**Student:** A ZEKE experiment on N$_2$ collects electrons from photons that carry less than the ionisation energy. How can a field alone fix the size of that deficit?

**Lecturer:** Through four premises.

1. A photon excites N$_2$ in zero field to a Rydberg level that converges on one chosen level of N$_2^+$. The quantum defect is set to zero, so the energy relative to that ionic level is $-1/(2n^2)$.
2. A homogeneous field of strength $F$ is then switched on. The ionic level is held fixed, and coupling to other ionic levels is left out, except that the core may turn crossings of Rydberg levels into avoided ones.
3. The electron leaves when its energy reaches the top of the barrier that confines it. Tunnelling is left out.
4. The principal quantum number $n$ is large, and the projection of the electron's orbital angular momentum on the field axis is $m=0$.

I use atomic units until the end, and the $z$ axis points along the force on the electron. If the field ionises all shells from $n_{\min}$ upwards, the signal starts below the field-free threshold by

$$\Delta=\frac{1}{2n_{\min}^2}.$$

This is a zero-field binding energy, because the photon is absorbed in zero field. I treat $n_{\min}$ as continuous until we reach numbers.

## The saddle

**Student:** Then start with the barrier.

**Lecturer:** Outside the ion the electron's potential energy is

$$V=-\frac1r-Fz .$$

A stationary point needs $\partial V/\partial\rho=\rho/r^3=0$, where $\rho$ is the distance from the axis, so $\rho=0$. On the axis with $z>0$,

$$\frac{dV}{dz}=\frac1{z^2}-F=0\quad\Rightarrow\quad z_s=\frac1{\sqrt F},\qquad V_s=-\sqrt F-\sqrt F=-2\sqrt F .$$

For $z<0$ both forces point towards $+z$, so there is no second stationary point. At $z_s$ the curvature is $-2/z_s^3$ along the axis and $+1/z_s^3$ across it, which makes the point a saddle.

**Student:** A saddle on the axis doesn't prove that there is no cheaper way out around it.

**Lecturer:** Every way out crosses the sphere $r=z_s$. On that sphere, with $\theta$ measured from the $z$ axis,

$$V=-\sqrt F-\sqrt F\cos\theta\ \ge\ -2\sqrt F .$$

An electron with less energy than $-2\sqrt F$ therefore cannot cross it classically.

**Student:** N$_2^+$ is not a point charge.

**Lecturer:** Its charge density is symmetric under inversion through the bond midpoint, so it has no dipole moment about that point. The leading correction comes from a quadrupole moment $\Theta$, whose contribution to the electron's energy has magnitude at most $|\Theta|/r^3$. At the saddle this is $|\Theta|F^{3/2}$, and its ratio to the saddle depth is

$$\frac{|\Theta|F^{3/2}}{2\sqrt F}=\frac{|\Theta|F}{2}.$$

For an assumed $|\Theta|$ of 2 atomic units and a field of 1 V/cm the ratio is 1.94 × 10⁻¹⁰. I therefore keep the point charge.

## The adiabatic model

**Student:** So a level ionises when $-1/(2n^2)=-2\sqrt F$, and we are done?

**Lecturer:** That equation contains one more premise: the level still has its zero-field energy when the saddle reaches it. With that premise,

$$\sqrt F=\frac1{4n^2},\qquad F=\frac1{16n^4},\qquad \Delta_{\rm ad}=\frac1{2n^2}=2\sqrt F .$$

**Student:** Why should the energy stay put? Hydrogenic levels have a linear Stark effect.

**Lecturer:** They do, and I derive it below: the outermost $m=0$ components of shell $n$ move by $\pm\tfrac32n(n-1)F$. The top component of shell $n$ meets the bottom component of shell $n+1$ at a field $F_c$ given by

$$\tfrac32F_c\left[n(n-1)+(n+1)n\right]=3n^2F_c=\frac12\left[\frac1{n^2}-\frac1{(n+1)^2}\right].$$

For large $n$ the right side approaches $1/n^3$, so $F_c$ approaches $1/(3n^5)$. The displacement at that field is then $\tfrac32n^2F_c\approx1/(2n^3)$, which is a fraction $1/n$ of the binding energy.

In the adiabatic model the ionic core turns the crossings into avoided ones, and the field rises slowly enough for the electron to stay on one adiabatic level. I add the premise that the successive avoided crossings leave no net displacement on the scale of $1/n^2$. That premise gives $\Delta_{\rm ad}$.

**Student:** And if the field rises too fast for that?

**Lecturer:** Then we take the opposite premise: the electron passes straight through every crossing and stays on its hydrogenic Stark line. That is the diabatic model, and it needs the line itself.

## The hydrogenic Stark lines

**Lecturer:** Define the parabolic coordinates $\xi=r+z$ and $\eta=r-z$. Then $r=(\xi+\eta)/2$ and $z=(\xi-\eta)/2$, and escape towards $+z$ means $\xi\to\infty$. For $m=0$,

$$\nabla^2=\frac4{\xi+\eta}\left[\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta\right].$$

Multiply the Schrödinger equation by $-(\xi+\eta)/2$ and collect the terms:

$$\left[\partial_\xi\xi\partial_\xi+\partial_\eta\eta\partial_\eta+1+\frac E2(\xi+\eta)+\frac F4(\xi^2-\eta^2)\right]\psi=0 .$$

The operator is a sum of a $\xi$ part and an $\eta$ part. With $\psi=u(\xi)v(\eta)/\sqrt{\xi\eta}$ it separates into

$$u''+\left[\frac E2+\frac{Z_1}\xi+\frac1{4\xi^2}+\frac{F\xi}4\right]u=0,$$

$$v''+\left[\frac E2+\frac{Z_2}\eta+\frac1{4\eta^2}-\frac{F\eta}4\right]v=0,\qquad Z_1+Z_2=1 .$$

The unit nuclear charge is shared between the two motions.

**Student:** What fixes the shares?

**Lecturer:** The field-free solutions. With $E=-1/(2n^2)$, the regular bound solution is

$$u=\sqrt\xi\,e^{-\xi/(2n)}L_{n_1}(\xi/n),\qquad Z_1=\frac{n_1+\frac12}n,$$

where $L_k$ is a Laguerre polynomial. The $\eta$ equation gives the same form with $n_2$. The condition $Z_1+Z_2=1$ then requires $n=n_1+n_2+1$.

**Student:** These states are degenerate at zero field. You can't just take an expectation value of $-Fz$.

**Lecturer:** I can if $z$ is diagonal among them. The volume element is proportional to $(\xi+\eta)\,d\xi\,d\eta$, so a matrix element of $z$ contains the factor

$$\tfrac12(\xi-\eta)(\xi+\eta)=\tfrac12(\xi^2-\eta^2).$$

Two different states of one shell with $m=0$ differ in both $n_1$ and $n_2$, because their sum is fixed. In the $\xi^2$ term the $\eta$ integral vanishes by the orthogonality of the Laguerre polynomials, and in the $\eta^2$ term the $\xi$ integral vanishes. States with different $m$ are not mixed, since $z$ is symmetric about the axis. Degenerate perturbation theory thus reduces to expectation values.

For them I need the moments of $e^{-x}L_k^2$. The recurrence

$$xL_k=(2k+1)L_k-(k+1)L_{k+1}-kL_{k-1}$$

and orthonormality with weight $e^{-x}$ give

$$\langle x\rangle_k=2k+1,$$

$$\langle x^2\rangle_k=(2k+1)^2+(k+1)^2+k^2=6k^2+6k+2 .$$

With $\xi=nx$ and $\eta=ny$,

$$\langle z\rangle=\frac n2\,\frac{\langle x^2\rangle_{n_1}-\langle y^2\rangle_{n_2}}{\langle x\rangle_{n_1}+\langle y\rangle_{n_2}}
=\frac n2\,\frac{6(n_1-n_2)(n_1+n_2+1)}{2(n_1+n_2+1)}=\frac32n(n_1-n_2).$$

The energy to first order in $F$ is therefore

$$E=-\frac1{2n^2}-\frac32n(n_1-n_2)F .$$

The reddest component has $n_1=n-1$ and $n_2=0$. Its charge is displaced towards the saddle.

## Which barrier does a Stark state meet?

**Student:** Here is my objection. The red state moves down, away from the saddle. The middle of the shell, with $n_1=n_2$, does not move at all. So the middle should ionise at $1/(16n^4)$, before the red state does.

**Lecturer:** That would follow if reaching the saddle energy were sufficient for every state. In the separated problem the electron must escape along $\xi$, and the share $Z_1$, not the full charge, enters that motion. The $\xi$ equation describes motion at the effective energy $E/2$ in the potential

$$U(\xi)=-\frac{Z_1}\xi-\frac{F\xi}4 .$$

I have dropped $1/(4\xi^2)$, which I justify in a moment. Setting $U'=0$ gives $\xi_b=2\sqrt{Z_1/F}$ and $U(\xi_b)=-\sqrt{Z_1F}$. Escape thus requires

$$E\ge E_b=-2\sqrt{Z_1F}.$$

For $Z_1\to1$ this is the saddle energy. For $n_1=n_2$ the share is $Z_1=\tfrac12$, and the barrier lies higher, at $-\sqrt2\,\sqrt F$.

**Student:** And the dropped term?

**Lecturer:** At $\xi_b$ it equals $F/(16Z_1)$. Its ratio to $\sqrt{Z_1F}$ is $\sqrt F/(16Z_1^{3/2})$. The smallest share in a shell is $1/(2n)$, and at the fields we need $\sqrt F$ is proportional to $1/n^2$. The ratio then falls at least as fast as $n^{-1/2}$ and vanishes for large $n$. For the reddest state, where $Z_1\to1$, it falls as $n^{-2}$.

## The diabatic threshold

**Lecturer:** The diabatic model has two further premises: the energy is taken to first order in $F$, and the shares keep their field-free values. Write

$$s=n^2\sqrt F,\qquad p=\sqrt{Z_1}.$$

Because $Z_1-Z_2=(n_1-n_2)/n$ and $Z_1+Z_2=1$, we have $(n_1-n_2)/n=2p^2-1$. The level and its barrier become

$$E=-\frac1{2n^2}\left[1+3(2p^2-1)s^2\right],\qquad E_b=-\frac{4sp}{2n^2} .$$

Their difference is $E-E_b=-g/(2n^2)$, with

$$g=1+3(2p^2-1)s^2-4sp .$$

A state is held while $g>0$ and is released when $g$ reaches zero.

**Student:** For the reddest state I set $p=1$ and find $3s^2-4s+1=0$. That has two roots, $s=\tfrac13$ and $s=1$. Which one counts?

**Lecturer:** The field rises from zero, so the smaller root is reached first. Since $g=(3s-1)(s-1)$ for $p=1$, the level lies below the barrier for $s<\tfrac13$ and above it just beyond. Hence

$$n^2\sqrt F=\frac13,\qquad F=\frac1{9n^4}.$$

**Student:** You still haven't shown that no other component gets out earlier.

**Lecturer:** Complete the square in $p$:

$$g=6\left(sp-\tfrac13\right)^2+\tfrac13-3s^2 .$$

For $s<\tfrac13$ the last two terms add up to a positive number, so $g>0$ for every $p$. No $m=0$ component is released below $F=1/(9n^4)$. At $s=\tfrac13$,

$$g=\tfrac23(1-p)^2,$$

which vanishes for $p=1$ alone. The reddest state is therefore the first to go. This also answers your objection about the middle of the shell: at $s=\tfrac14$ its barrier still lies above it.

$s=n^2\sqrt F$ runs along the horizontal axis of the figure, which shows the first-order energies of the reddest state, with $p=1$, and of the middle of the shell, with $p^2=\tfrac12$, each with its own barrier, all multiplied by $2n^2$ in the limit of large $n$. The middle level reaches the saddle energy at $s=\tfrac14$, but it meets its own barrier only beyond $s=\tfrac13$, where the reddest state has already been released.

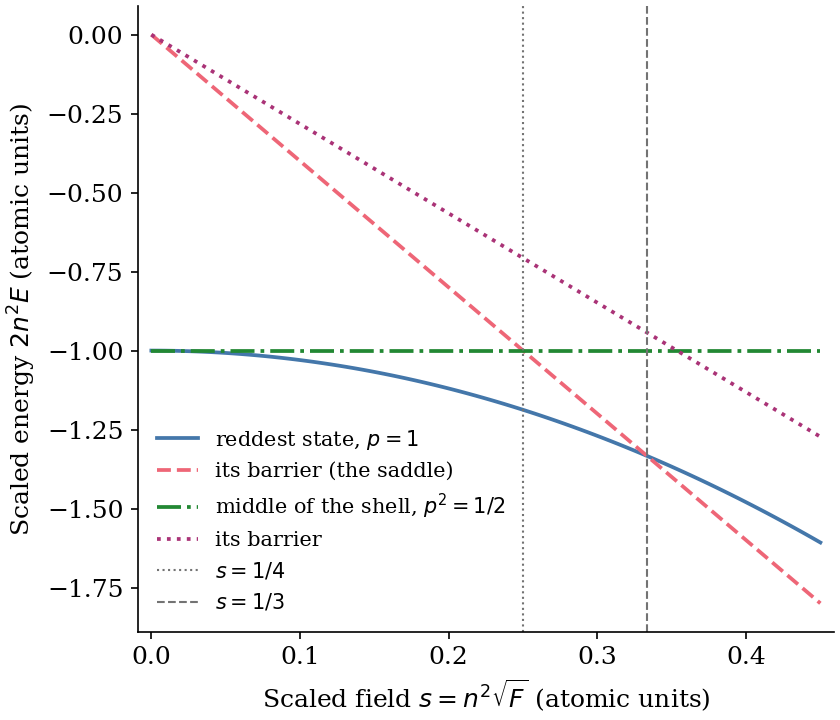

**Student:** But $p$ never equals 1. The reddest state has $Z_1=1-1/(2n)$.

**Lecturer:** Then $1-p\approx1/(4n)$, and $g$ at $s=\tfrac13$ is about $1/(24n^2)$. The slope $\partial g/\partial s$ there tends to $6s-4=-2$, so the root moves up by about $1/(48n^2)$. It tends to $\tfrac13$ for large $n$, with no correction of order $1/n$ within these premises.

## From threshold to shift

**Student:** At release the red state sits at the saddle energy, $-2\sqrt F$. So its shift must also be $2\sqrt F$.

**Lecturer:** That is its energy in the field. The photon was absorbed before the field came on. From $n^2=1/(3\sqrt F)$,

$$\Delta_{\rm dia}=\frac1{2n^2}=\frac32\sqrt F .$$

The missing $\tfrac12\sqrt F$ is the Stark displacement during the ramp:

$$\frac32n^2F=\frac32\cdot\frac{F}{3\sqrt F}=\frac12\sqrt F .$$

The two parts add up to $2\sqrt F$. The ratio of the two shifts is $\Delta_{\rm dia}/\Delta_{\rm ad}=\tfrac34$.

**Student:** In laboratory units?

**Lecturer:** The atomic unit of field is $F_0=E_h/(ea_0)$, or 5.14 × 10⁹ V/cm, where $E_h$ is the hartree and $a_0$ the Bohr radius. As wavenumbers, the shifts are

$$\frac{\Delta_{\rm ad}}{hc}=\frac{2E_h}{hc}\sqrt{\frac F{F_0}},\qquad \frac{\Delta_{\rm dia}}{hc}=\frac{3E_h}{2hc}\sqrt{\frac F{F_0}} .$$

With $F$ in V/cm, the factors in front of $\sqrt F$ are 6.12 cm$^{-1}$ for the adiabatic model and 4.59 cm$^{-1}$ for the diabatic one.

## N$_2$ between 0.1 and 1 V/cm

**Student:** Then put in the two ends of the range for N$_2$.

**Lecturer:** The ionic charge is one, so the formulas apply as they stand to the chosen N$_2^+$ level. The lowest ionised shell is the first integer above $(16F/F_0)^{-1/4}$ or $(9F/F_0)^{-1/4}$.

| Quantity | 0.1 V/cm | 1 V/cm |
|---|---|---|
| Saddle distance $a_0\sqrt{F_0/F}$ (nm) | 1.20 × 10⁴ | 3790 |
| Adiabatic shift (cm$^{-1}$) | 1.94 | 6.12 |
| Lowest shell, adiabatic | 239 | 134 |
| Diabatic shift, reddest state (cm$^{-1}$) | 1.45 | 4.59 |
| Lowest shell, diabatic | 275 | 155 |

**Student:** So to recover the field-free threshold at 1 V/cm, I add 6.12 cm$^{-1}$ to the onset if the ramp is adiabatic, and 4.59 cm$^{-1}$ if it is diabatic.

**Lecturer:** Yes, with $n$ treated as continuous. The choice between the two models changes the inferred threshold by $\tfrac12\sqrt F$ in atomic units, which is 1.53 cm$^{-1}$ at that field and 0.484 cm$^{-1}$ at 0.1 V/cm.